\appendix
\section{Sum rules, de Gennes narrowing and recoil in a model of liquid lithium}

\textbf{Question.} The dynamic structure factor of a liquid of $^7$Li atoms is observed at the main peak of $S(k)$. In which direction, and by how much, does its central line change when the wave number, the isotope, the temperature, the stiffness or the packing is changed, and when recoil is included?

\subsection{Sum rules}

Take $N$ atoms of mass $m$ and number density $n$, forming an isotropic liquid in canonical equilibrium, with a smooth pair potential $u(r)$ and pair distribution $g(r)$. Write $\beta=1/k_BT$ and $v^2=k_BT/m$. For $\mathbf k\neq0$ along $z$, let $\rho_k=\sum_j e^{-ikz_j}$ and
\begin{equation}
F(k,t)=\frac1N\langle\rho_k(t)\rho_k^\dagger(0)\rangle,\qquad
S(k,\omega)=\frac1{2\pi}\int dt\,e^{i\omega t}F(k,t),
\end{equation}
so that $\hbar\omega$ is the energy given to the liquid. The moments are $M_p=\int\omega^pS(k,\omega)\,d\omega$, with $M_0=S(k)$.

Classically $S(k,\omega)$ is even in $\omega$, and $M_2=\langle|\dot\rho_k|^2\rangle/N$. Velocities are independent of positions and of each other, so the terms with two different atoms vanish:
\begin{equation}
M_2=k^2v^2,\qquad \omega_0^2\equiv\frac{M_2}{M_0}=\frac{k^2k_BT}{mS(k)}.
\label{eq:second}
\end{equation}
In $M_4=\langle|\ddot\rho_k|^2\rangle/N$ we use $\langle\dot z_j^4\rangle=3v^4$ and integrate the forces by parts against the Boltzmann weight, which gives
\begin{equation}
\omega_l^2\equiv\frac{M_4}{M_2}=3k^2v^2+\frac nm\int d^3r\,g(r)(1-\cos kz)\,\partial_z^2u .
\label{eq:fourth}
\end{equation}

In quantum mechanics the Hamiltonian $H$ obeys $[\rho_k,[H,\rho_k^\dagger]]=N\hbar^2k^2/m$, so the first moment is the recoil frequency,
\begin{equation}
M_1=\omega_R=\frac{\hbar k^2}{2m}.
\end{equation}
Detailed balance, $S(k,-\omega)=e^{-\beta\hbar\omega}S(k,\omega)$, expresses the spectrum through its even part $S_e$:
\begin{equation}
S(k,\omega)=\left[1+\tanh(\beta\hbar\omega/2)\right]S_e(k,\omega).
\label{eq:balance}
\end{equation}
Expanding the hyperbolic tangent in $M_1$ gives $\omega_R=\beta\hbar M_2/2-(\beta\hbar)^3M_4/24+\dots$ With $M_4$ at its classical value, the second moment to order $\hbar^2$ is
\begin{equation}
M_2=k^2v^2(1+\delta),\qquad \delta=\frac{(\beta\hbar\omega_l)^2}{12}.
\label{eq:delta}
\end{equation}
Let $\phi=3k^2v^2/\omega_l^2$ be the kinetic fraction of $\omega_l^2$. Then $\phi\delta\,k^2v^2=\omega_R^2$: recoil supplies the fraction $\phi$ of the correction, and the forces supply the rest.

\subsection{The classical half-width}

Mori projection on $\rho_k$ and $\dot\rho_k$ gives the Laplace transform
\begin{equation}
\tilde F(k,s)=\frac{S(k)}{s+\omega_0^2/[s+\tilde K(k,s)]},
\end{equation}
where the fourth moment requires the memory function to start at $K(k,0)=\omega_l^2-\omega_0^2$. We assume that it decays as $e^{-t/\tau}$, with $\tau$ independent of $k$. Then $S(k,\omega)=\mathrm{Re}\,\tilde F(k,i\omega)/\pi$ becomes
\begin{equation}
S(k,\omega)=\frac{S(k)}{\pi}\,
\frac{\omega_0^2(\omega_l^2-\omega_0^2)\tau}{\omega^2\tau^2(\omega^2-\omega_l^2)^2+(\omega^2-\omega_0^2)^2}.
\end{equation}
Introduce
\begin{equation}
\Gamma=\frac{\omega_0^2}{\omega_l^2\tau}=\frac{k^2d(k)}{S(k)},\qquad d(k)=\frac{v^2}{\omega_l^2\tau},
\label{eq:gamma}
\end{equation}
together with $y=\omega/\Gamma$, $\epsilon=\omega_0^2/\omega_l^2$ and $a=\omega_l\tau$. The line is $S(k,\omega)=S(k,0)/D(y)$, with
\begin{equation}
D(y)=y^2\left(1-\frac{\epsilon^2y^2}{a^2}\right)^2+\left(1-\frac{\epsilon y^2}{a^2}\right)^2 .
\label{eq:shape}
\end{equation}
The half-width $w$ is $\Gamma$ times the smallest positive root of $D=2$. For $\epsilon\to0$ at fixed $a$, the central line becomes a Lorentzian and $w=\Gamma[1+\epsilon/a^2+O(\epsilon^2)]$. We therefore reason with $\Gamma$ and calculate $w$ from Eq.~\eqref{eq:shape}.

\subsection{Model and reference state}

In Eq.~\eqref{eq:fourth} we keep the part $u''(r)z^2/r^2$ of $\partial_z^2u$ and assume that $gu''$ is concentrated at $r=\sigma$. With the stiffness $\kappa=(n/3)\int d^3r\,gu''$, $x=k\sigma$ and spherical Bessel functions $j_l$, the angular average gives
\begin{equation}
\omega_l^2=3k^2v^2+\frac\kappa m\left[1-j_0(x)+2j_2(x)\right].
\label{eq:shell}
\end{equation}
For $S(k)$ we assume the Percus--Yevick hard-sphere form at packing fraction $\eta$:
\begin{equation}
\frac1{S(k)}=1+24\eta\int_0^1\left(A+B\xi+\tfrac12\eta A\xi^3\right)\xi^2j_0(x\xi)\,d\xi,
\label{eq:py}
\end{equation}
where $A=(1+2\eta)^2/(1-\eta)^4$ and $B=-6\eta(1+\eta/2)^2/(1-\eta)^4$.

The given conditions are $T=500$~K and $m=7.016$~amu. The assumed parameters are $\sigma=0.27$~nm, $\eta=0.45$, $\kappa=20$~N/m and $\tau=0.02$~ps. They are treated as independent, and all numbers below belong to this model.

The main peak lies at $k_0=25.2$~nm$^{-1}$, with $S(k_0)=2.51$. There $\omega_0=12.3$~ps$^{-1}$, $\omega_l=47.9$~ps$^{-1}$, $\phi=0.494$, $\epsilon=0.0655$ and $a=0.957$. The widths are $\Gamma=3.28$~ps$^{-1}$ and $w=3.55$~ps$^{-1}$. The quantum corrections are set by $\omega_R=2.88$~ps$^{-1}$ and $\delta=4.46\%$.

\subsection{Predictions by reasoning}

\emph{Wave number lowered or raised by 10\%.} The structure factor falls to 1.25 below the peak and to 1.56 above it. On the low side this fall outweighs the decrease of $k^2$, and on the high side the two effects add. Holding $d$ fixed as a first estimate, the line broadens by factors of 1.62 and 1.96. It should thus be narrower at the peak than on either side, which is de Gennes narrowing.

\emph{$^7$Li replaced by $^6$Li, of mass 6.015~amu.} At a fixed potential, classical configurational averages do not depend on mass, and Newton's equations are unchanged if times scale as $\sqrt m$. Hence $\tau\propto\sqrt m$ and $w\propto m^{-1/2}$: the line broadens by 8.0\%. Both $\omega_R$ and $\delta$ scale as $1/m$ and rise by 16.6\%.

\emph{Temperature raised by 10\%.} At fixed $k$, $m$, $\sigma$ and $\tau$, Eqs.~\eqref{eq:gamma} and \eqref{eq:shell} give, to first order in the changes,
\begin{equation}
\Delta\ln\Gamma=(1-\phi)(\Delta\ln T-\Delta\ln\kappa)-\Delta\ln S .
\label{eq:response}
\end{equation}
Heating at fixed $\eta$ leaves $S$ unchanged and should broaden the line by about 5.1\%. The recoil frequency stays fixed, while $\Delta\ln\delta=-(2-\phi)\Delta\ln T$ is negative.

\emph{Stiffness raised by 10\%.} The second moment in Eq.~\eqref{eq:second} does not contain $\kappa$, but $\omega_l$ rises. By Eq.~\eqref{eq:response} the line should narrow by about 5.1\%, and by Eq.~\eqref{eq:delta} $\delta$ should grow by that fraction.

\emph{Packing raised to $\eta=0.48$ at fixed $k$.} Equation~\eqref{eq:py} raises $S(k_0)$ to 2.82. Since $d$ is unchanged, the line should narrow by about 11\%, with $\omega_R$ and $\delta$ unaffected.

\subsection{Calculation}

Solving $D=2$ for each changed state gives the following ratios to the reference state.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $\omega_0^2$ & $d$ & $\Gamma$ & $w$ & $\omega_R$ & $\delta$\\
\hline
$k$ lowered & 1.623 & 0.923 & 1.498 & 1.556 & 0.810 & 1.083\\
$k$ raised & 1.955 & 0.954 & 1.865 & 2.021 & 1.210 & 1.048\\
$^6$Li & 1.166 & 1.080 & 1.080 & 1.080 & 1.166 & 1.166\\
$T$ raised & 1.100 & 1.048 & 1.048 & 1.048 & 1 & 0.867\\
$\kappa$ raised & 1 & 0.952 & 0.952 & 0.944 & 1 & 1.051\\
$\eta$ raised & 0.893 & 1 & 0.893 & 0.884 & 1 & 1\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The ratios of $w$ differ from those of $\Gamma$ by at most 8.4\%. In the first two rows $d$ changes by less than a tenth while $S$ falls by more than a quarter, so the narrowing is governed by $S(k)$. Because $k^2d$ increases through $k_0$, the minimum of $\Gamma$ lies slightly below the peak, at $k=0.985\,k_0$. The stiffness row changes $w$ at constant $\omega_0$, which shows that the second moment does not determine the half-width.

How much of the dip in the width near $k_0$ is due to the structure factor? The figure follows $w$ and $\Gamma$ across the peak for $^7$Li at $T=500$ K, with $\sigma$, $\eta$, $\kappa$ and $\tau$ at their reference values, and compares them with $\Gamma$ at fixed $d$ and with $k^2d(k)$ alone. The product $k^2d$ rises smoothly through the peak, whereas division by $S(k)$ produces the dip even at fixed $d$; the half-width $w$ follows $\Gamma$ and lies a little above it, the more so on the flanks.

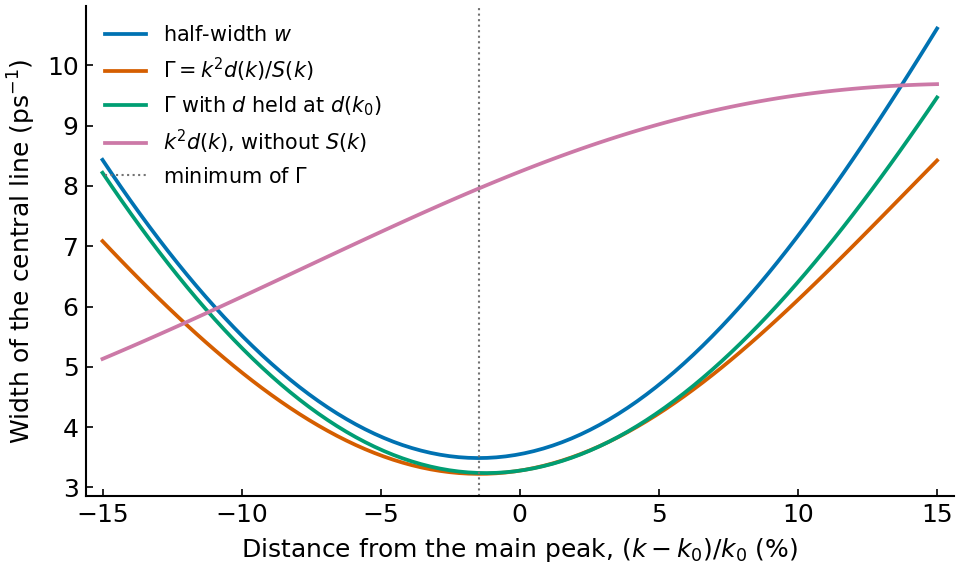

\subsection{Recoil switched on}

Assume that $S_e$ equals the classical spectrum to first order in $\hbar$. Equation~\eqref{eq:balance} then multiplies the line by $1+\beta\hbar\omega/2$, moving weight to positive $\omega$. The centroid is
\begin{equation}
\bar\omega=\frac{\omega_R}{S(k)}=\frac{\beta\hbar\omega_0^2}{2}.
\end{equation}
Near the origin $D=1+(1-2\epsilon/a^2)y^2+O(y^4)$. For $2\epsilon<a^2$, which holds in the reference state, the maximum therefore moves to
\begin{equation}
\omega_{\max}=\frac{\beta\hbar\Gamma^2}{4(1-2\epsilon/a^2)} .
\end{equation}
At $k_0$ these give $\bar\omega=1.15$~ps$^{-1}$ and $\omega_{\max}=0.0478$~ps$^{-1}$. The structural peak that narrows the line thus also reduces the shift of its centroid to 40\% of the free-atom recoil frequency, and its maximum moves by 1.7\% of that frequency.